\section*{Two expressions for a mixed second derivative}

Let $H(\lambda,\mu)=H_0+\lambda A+\mu B$ act on a space of finite dimension, with Hermitian $H_0$, $A$, $B$ and real $\lambda$, $\mu$. Let $H_0$ have a nondegenerate, normalised ground state $|0\rangle$ of energy $E_0$, separated from the next level by a gap $\Delta>0$, and let $E(\lambda,\mu)$ be the lowest eigenvalue of $H$. Write $K=H_0-E_0$, $\bar A=A-\langle0|A|0\rangle$, $\bar B=B-\langle0|B|0\rangle$, and let $\Phi=\partial^2E/\partial\lambda\,\partial\mu$ at $\lambda=\mu=0$. The first-order responses are the solutions, orthogonal to $|0\rangle$, of
\begin{equation}\label{resp}
K|a_0\rangle=-\bar A|0\rangle,\qquad K|b_0\rangle=-\bar B|0\rangle .
\end{equation}
Trial responses $|a\rangle=|a_0\rangle+|\delta a\rangle$ and $|b\rangle=|b_0\rangle+|\delta b\rangle$ leave the residuals
\begin{equation}\label{resid}
|\eta_a\rangle=K|a\rangle+\bar A|0\rangle=K|\delta a\rangle,\qquad
|\eta_b\rangle=K|b\rangle+\bar B|0\rangle=K|\delta b\rangle ,
\end{equation}
whose norms $\rho_a$ and $\rho_b$ can be computed without solving \eqref{resp}. The non-stationary expression $N$ needs one response, and the stationary expression $S$ needs both:
\begin{align}
N[a]&=2\,\mathrm{Re}\,\langle a|\bar B|0\rangle ,\label{Ndef}\\
S[a,b]&=2\,\mathrm{Re}\left[\langle a|K|b\rangle+\langle a|\bar B|0\rangle+\langle0|\bar A|b\rangle\right].\label{Sdef}
\end{align}

\textbf{Theorem.} (i) At the solutions of \eqref{resp}, $N[a_0]=S[a_0,b_0]=\Phi$.

(ii) The error of $N$ is linear, and that of $S$ bilinear, in the errors of the responses:
\begin{align}
N-\Phi&=2\,\mathrm{Re}\,\langle\delta a|\bar B|0\rangle=-2\,\mathrm{Re}\,\langle\eta_a|b_0\rangle ,\label{Nerr}\\
S-\Phi&=2\,\mathrm{Re}\,\langle\delta a|K|\delta b\rangle .\label{Serr}
\end{align}

(iii) The residuals limit these errors:
\begin{equation}\label{bound}
|N-\Phi|\le2\rho_a\|b_0\|,\qquad |S-\Phi|\le\frac{2\rho_a\rho_b}{\Delta}.
\end{equation}

(iv) The pair $(a_0,b_0)$ is a saddle point of $S$, so $S$ is neither an upper nor a lower bound on $\Phi$. In the diagonal case $A=B$, with the restriction $a=b$, one has $S\ge\Phi$.

\section*{Force constants of a dimerised chain}

The model is a chain of $L=6$ cells closed into a ring. Its $2L$ sites carry orthonormal orbitals, one each, and hold $2L$ noninteracting electrons of spin $1/2$ in their ground state. Bond $j$ joins sites $j$ and $j+1$, counted modulo $2L$, and a stretch $y_j$ lowers its hopping energy linearly:
\begin{equation}\label{ham}
H=-\sum_{j,\sigma}(\tau_j-g\,y_j)\left(c^\dagger_{j\sigma}c_{j+1,\sigma}+c^\dagger_{j+1,\sigma}c_{j\sigma}\right).
\end{equation}
Here $c_{j\sigma}$ removes an electron of spin $\sigma$ from site $j$, and $\tau_j=t_1$ for even $j$ and $t_2$ for odd $j$, with $t_1>t_2>0$. The ratio $r=t_2/t_1$ measures the dimerisation. The stretches are treated as independent coordinates, and the off-diagonal force constants are $\Phi_j=\partial^2E/\partial y_0\,\partial y_j$ at zero stretch, for $j\ne0$. A spring energy that is a sum of single-bond terms contributes nothing to them.

For $k=2\pi m/L$, $m=0,\dots,L-1$, define $\epsilon_k>0$ and $|\varphi_k|<\pi/2$ by $1+re^{ik}=\epsilon_ke^{i\varphi_k}$. For a pair $k,k'$ put $\theta_j=(\varphi_k+\varphi_{k'})/2$ if $j$ is even and $\theta_j=(\varphi_k+\varphi_{k'}-k-k')/2$ if $j$ is odd. Then
\begin{equation}\label{forward}
\Delta=2t_1(1-r),\qquad \Phi_j=\frac{g^2}{t_1}F_j(r),
\end{equation}
\begin{equation}\label{Fj}
F_j(r)=-\frac{4}{L^2}\sum_{k,k'}\frac{\cos[j(k-k')/2]\,\sin\theta_0\,\sin\theta_j}{\epsilon_k+\epsilon_{k'}} .
\end{equation}
The force constants contain the three parameters through the two combinations $r$ and $g^2/t_1$, so the gap is needed to separate $g$ from $t_1$. The sign of $g$ does not enter, and we take $g>0$.

\section*{The inverse problem}

\subsection*{Data}

The following values are made for the exercise. They are what a response calculation on this ring yields when it is stopped before convergence, with $A=\partial H/\partial y_0$ and $B=\partial H/\partial y_j$. The residual norm of the response to bond $j$ is $\rho_j$.

\begin{center}
\begin{tabular}{ccccc}
\hline
$j$ & $S_j$ (eV/\AA$^2$) & $N_j$ (eV/\AA$^2$) & $\rho_0$ (eV/\AA) & $\rho_j$ (eV/\AA)\\
\hline
1 & $1.5214$ & $1.4952$ & $0.035$ & $0.083$\\
2 & $-0.4414$ & $-0.4339$ & $0.035$ & $0.035$\\
\hline
\end{tabular}
\end{center}

The gap is $\Delta=2.400$ eV. Rounding errors are at most $w=0.00005$ eV/\AA$^2$ in the force constants and $w_\Delta=0.0005$ eV in the gap, and the residual norms are rounded upwards. The unknowns are $t_1$, $t_2$ and $g$, together with their uncertainties.

\subsection*{Inversion and error formulas}

The parameters follow in sequence from
\begin{equation}\label{invert}
Q(r)\equiv-\frac{F_2(r)}{F_1(r)}=-\frac{\Phi_2}{\Phi_1},\qquad
t_1=\frac{\Delta}{2(1-r)},\qquad t_2=rt_1,\qquad
g=\sqrt{\frac{t_1\Phi_1}{F_1(r)}} .
\end{equation}
Let $e_1$, $e_2$ and $e_\Delta$ be the relative errors of the values inserted for $\Phi_1$, $\Phi_2$ and $\Delta$, and define at the root
\begin{equation}\label{slopes}
p_j=\frac{d\ln|F_j|}{d\ln r},\qquad s=p_2-p_1,\qquad
\kappa=\frac1s\left(\frac{r}{1-r}-p_1\right).
\end{equation}
If $s\ne0$, then to first order in the errors
\begin{align}
\frac{\delta r}{r}&=\frac{e_2-e_1}{s},&
\frac{\delta t_1}{t_1}&=e_\Delta+\frac{r\,(e_2-e_1)}{(1-r)s},\label{prop1}\\
\frac{\delta t_2}{t_2}&=e_\Delta+\frac{e_2-e_1}{(1-r)s},&
\frac{\delta g}{g}&=\frac{e_\Delta+(1-\kappa)e_1+\kappa e_2}{2}.\label{prop2}
\end{align}
A relative error common to both force constants therefore leaves $r$, $t_1$ and $t_2$ unchanged, and half of it passes into $g$. A difference $e_2-e_1$ enters the relative errors of $t_1$ and $t_2$ with the factors $r/[(1-r)s]$ and $1/[(1-r)s]$, respectively.

\subsection*{Parameters from the stationary values}

Equation \eqref{Fj} gives these values:

\begin{center}
\begin{tabular}{cccc}
\hline
$r$ & $F_1$ & $F_2$ & $Q$\\
\hline
$1/4$ & $0.1251$ & $-0.0157$ & $0.1252$\\
$1/2$ & $0.2442$ & $-0.0602$ & $0.2465$\\
$3/4$ & $0.3366$ & $-0.1166$ & $0.3462$\\
\hline
\end{tabular}
\end{center}

The ratio of the data, $-S_2/S_1=0.2901$, lies between the last two entries for $Q$. A root search between them gives $r=0.6001$, where $F_1=0.2855$, $p_1=0.811$, $p_2=1.668$, $s=0.857$ and $\kappa=0.805$. Since $s\ne0$, the root is isolated and \eqref{prop1} and \eqref{prop2} apply.

By \eqref{bound}, with the smallest gap that the rounding allows, a tabulated $S_j$ differs from $\Phi_j$ by at most
\begin{equation}\label{uj}
u_j=\frac{2\rho_0\rho_j}{\Delta-w_\Delta}+w .
\end{equation}
This limit is built from the data and contains none of the unknowns. It gives $u_1=0.0025$ eV/\AA$^2$ and $u_2=0.0011$ eV/\AA$^2$. To first order, $|e_1|$, $|e_2|$ and $|e_\Delta|$ are then at most 0.16\,\%, 0.24\,\% and 0.02\,\%. The largest shift of a parameter is found by multiplying each limit by the absolute value of its coefficient in \eqref{prop1} or \eqref{prop2} and adding. With these worst-case half-widths the parameters of the model are
\begin{align}
r&=0.6001\pm0.0028,& t_1&=(3.000\pm0.022)\ \text{eV},\label{res1}\\
t_2&=(1.800\pm0.022)\ \text{eV},& g&=(3.998\pm0.005)\ \text{eV/\AA}.\label{res2}
\end{align}

\subsection*{Parameters from the non-stationary values}

The relative differences $(N_j-S_j)/S_j$ are $-1.72$\,\% for $j=1$ and $-1.70$\,\% for $j=2$. Both exceed the limits just found for the $S_j$ more than fivefold, so they are due mainly to the linear error \eqref{Nerr}. Inserted as $e_1$ and $e_2$ in \eqref{prop2}, they predict a change in $g$ of $-0.85$\,\%.

Repeating the inversion with the $N_j$ gives $r=0.6002$ and $g=3.964$ eV/\AA. The two errors nearly cancel in the ratio, and $r$ stays inside its interval \eqref{res1}. The coupling lies outside its interval \eqref{res2}, at 6.9 half-widths from the centre. Agreement of the two expressions on $r$ is thus no evidence that the responses have converged.

\section*{Proofs}

\subsection*{The theorem}

Because the ground state is nondegenerate, $E$ and a normalised eigenvector $|\psi\rangle$ are smooth near $\lambda=\mu=0$. Choose the phase so that the first derivatives of $|\psi\rangle$ at the origin are orthogonal to $|0\rangle$. The Hellmann--Feynman theorem gives $\partial E/\partial\lambda=\langle\psi|A|\psi\rangle$ and $\partial E/\partial\mu=\langle\psi|B|\psi\rangle$. Differentiating $(H-E)|\psi\rangle=0$ at the origin then yields \eqref{resp}, with $|a_0\rangle=\partial_\lambda|\psi\rangle$ and $|b_0\rangle=\partial_\mu|\psi\rangle$. Differentiating $\langle\psi|B|\psi\rangle$ with respect to $\lambda$ gives
\begin{equation}\label{phi}
\Phi=2\,\mathrm{Re}\,\langle a_0|B|0\rangle=2\,\mathrm{Re}\,\langle a_0|\bar B|0\rangle=N[a_0],
\end{equation}
where $\langle a_0|0\rangle=0$ was used. The first and third terms of \eqref{Sdef} combine into a residual:
\begin{equation}\label{lagr}
S[a,b]=N[a]+2\,\mathrm{Re}\,\langle\eta_a|b\rangle .
\end{equation}
Thus $S$ is the Lagrangian for $N$ under the constraint $|\eta_a\rangle=0$, with the second response as the multiplier. At $a=a_0$ the residual vanishes, which proves (i).

Subtracting \eqref{phi} from \eqref{Ndef} gives the first form of \eqref{Nerr}. The second follows from $\bar B|0\rangle=-K|b_0\rangle$ and $\langle\delta a|K=\langle\eta_a|$. Inserting it in \eqref{lagr} gives
\begin{equation}
S-\Phi=2\,\mathrm{Re}\left[\langle\eta_a|b\rangle-\langle\eta_a|b_0\rangle\right]
=2\,\mathrm{Re}\,\langle\eta_a|\delta b\rangle ,
\end{equation}
which is \eqref{Serr} and proves (ii).

Since $K|0\rangle=0$, both residuals are orthogonal to $|0\rangle$. On that subspace $K$ has an inverse of norm $1/\Delta$, and components of $|\delta a\rangle$ and $|\delta b\rangle$ along $|0\rangle$ drop out of \eqref{Serr}. Hence
\begin{equation}\label{resform}
S-\Phi=2\,\mathrm{Re}\,\langle\eta_a|K^{-1}|\eta_b\rangle .
\end{equation}
The Cauchy--Schwarz inequality, applied to \eqref{Nerr} and \eqref{resform}, proves (iii).

Equation \eqref{Serr} has no term of first order, so $S$ is stationary at $(a_0,b_0)$. Take any nonzero $|v\rangle$ orthogonal to $|0\rangle$, however small, and set $|\delta a\rangle=|v\rangle$, $|\delta b\rangle=\pm|v\rangle$. Then $S-\Phi=\pm2\langle v|K|v\rangle$ with $\langle v|K|v\rangle>0$, and both signs occur in every neighbourhood of the stationary point. If $A=B$ and $a=b$, then $\delta a=\delta b$ and $S-\Phi=2\langle\delta a|K|\delta a\rangle\ge0$. This proves (iv).

\subsection*{The force constants}

At zero stretch the one-electron eigenstates of \eqref{ham} have the amplitudes $e^{ikl}(1,\pm e^{i\varphi_k})/\sqrt{2L}$ on the sites $(2l,2l+1)$ and the energies $\mp t_1\epsilon_k$. The electrons fill the lower band, so the ground state is nondegenerate. For even $L$ the point $k=\pi$ is allowed, and there $\epsilon_k$ takes its least value $1-r$. The lowest excitation at fixed electron number therefore costs $\Delta=2t_1(1-r)$.

Let $V_j=\partial H/\partial y_j$. The vector $\bar V_j|0\rangle$ is a sum of states in which one electron has moved, keeping its spin, from $k$ in the lower band to $k'$ in the upper band. These are eigenstates of $K$ with eigenvalue $t_1(\epsilon_k+\epsilon_{k'})$. Their amplitudes are
\begin{equation}
M_0=\frac{g}{2L}\left(e^{i\varphi_k}-e^{-i\varphi_{k'}}\right),\qquad
M_1=\frac{g}{2L}\left(e^{i(\varphi_k-k')}-e^{i(k-\varphi_{k'})}\right),
\end{equation}
and translation by one cell gives $M_{j+2}=e^{i(k-k')}M_j$. Extracting the mean phase of each bracket,
\begin{equation}
M_j=\frac{ig}{L}\,e^{i(\varphi_k-\varphi_{k'})/2}\,e^{ij(k-k')/2}\sin\theta_j .
\end{equation}
By \eqref{resp} the response to bond $0$ has the components $-M_0/[t_1(\epsilon_k+\epsilon_{k'})]$. Equation \eqref{phi}, with a factor 2 for spin, becomes
\begin{equation}
\Phi_j=-4\sum_{k,k'}\frac{\mathrm{Re}\,(M_0^*M_j)}{t_1(\epsilon_k+\epsilon_{k'})},
\end{equation}
which gives \eqref{forward} and \eqref{Fj}.

\subsection*{Inversion and propagation of errors}

The factor $g^2/t_1$ cancels in $\Phi_2/\Phi_1$, leaving an equation for $r$. The gap then fixes $t_1$, and $\Phi_1$ fixes $g$; this is \eqref{invert}. The logarithmic differentials of \eqref{forward} are
\begin{equation}
e_j=2\frac{\delta g}{g}-\frac{\delta t_1}{t_1}+p_j\frac{\delta r}{r},\qquad
e_\Delta=\frac{\delta t_1}{t_1}-\frac{r}{1-r}\,\frac{\delta r}{r}.
\end{equation}
Subtracting the equation for $j=1$ from that for $j=2$ gives $\delta r/r$. The equation for $e_\Delta$ then gives $\delta t_1/t_1$, and the sum of these two is $\delta t_2/t_2$. Finally the equation for $j=1$ reads $2\,\delta g/g=e_1+e_\Delta+\kappa(e_2-e_1)$, which completes \eqref{prop1} and \eqref{prop2}.

\section*{Check against the source of the data}

The trial responses were produced from $|a\rangle=0$ by $n$ steps of the iteration $|a\rangle\to|a\rangle-|\eta_a\rangle/D$ with a fixed energy $D$, and likewise for $|b\rangle$. Each step multiplies the residual by $1-K/D$. After $n$ steps its components are $q^nM_j$, with $q=1-t_1(\epsilon_k+\epsilon_{k'})/D$, so that
\begin{equation}
\rho_j^2=\frac{2g^2}{L^2}\sum_{k,k'}q^{2n}\sin^2\theta_j .
\end{equation}
By \eqref{Nerr} and \eqref{resform}, each term of \eqref{Fj} acquires the factor $1-q^n$ in $N_j$ and the factor $1-q^{2n}$ in $S_j$. For this iteration, $S$ after $n$ steps equals $N$ after $2n$ steps.

The assumed values behind the data were $t_1=3.0$ eV, $t_2=1.8$ eV and $g=4.0$ eV/\AA, with $D=10$ eV and $n=6$. The three parameters lie inside the intervals \eqref{res1} and \eqref{res2}. Their converged force constants are $\Phi_1=1.5226$ eV/\AA$^2$ and $\Phi_2=-0.4417$ eV/\AA$^2$. Each tabulated $S_j$ is within $u_j$ of its converged value, with $S_1$ below $\Phi_1$ and $S_2$ above $\Phi_2$: one and the same iteration gives errors of both signs, as the saddle point permits.

The factors $1-q^n$ in $N_j$ and $1-q^{2n}$ in $S_j$ set how fast the two expressions converge, and the figure shows their errors for $j=1$ against $n$, treated as continuous, at $t_1=3.0$ eV, $t_2=1.8$ eV, $g=4.0$ eV/\AA{} and $D=10$ eV. On the logarithmic scale the error of $S_1$ falls about twice as steeply as that of $N_1$, reaching any given accuracy in half as many steps. The bound $2\rho_0\rho_1/\Delta$ from \eqref{bound}, which needs no converged response, stays above the error of $S_1$ and falls at nearly the same rate.

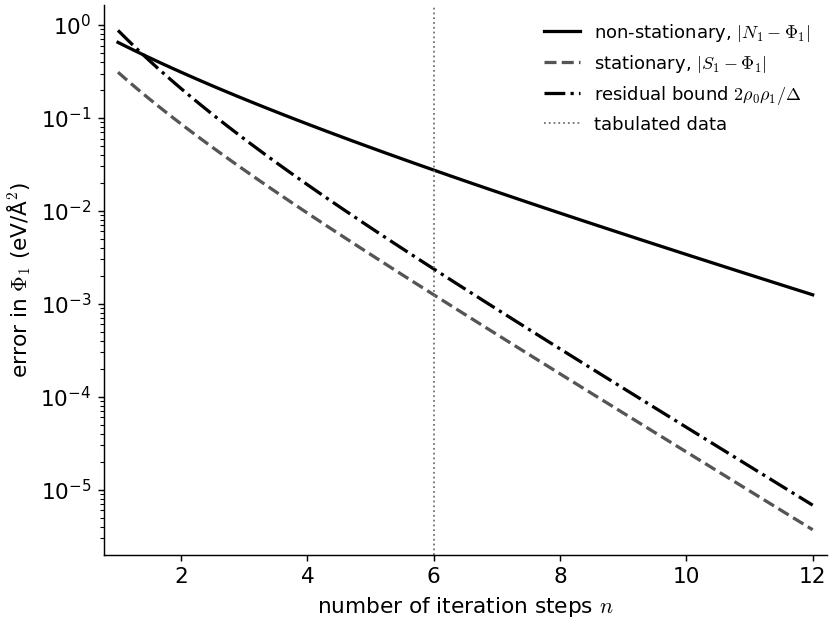

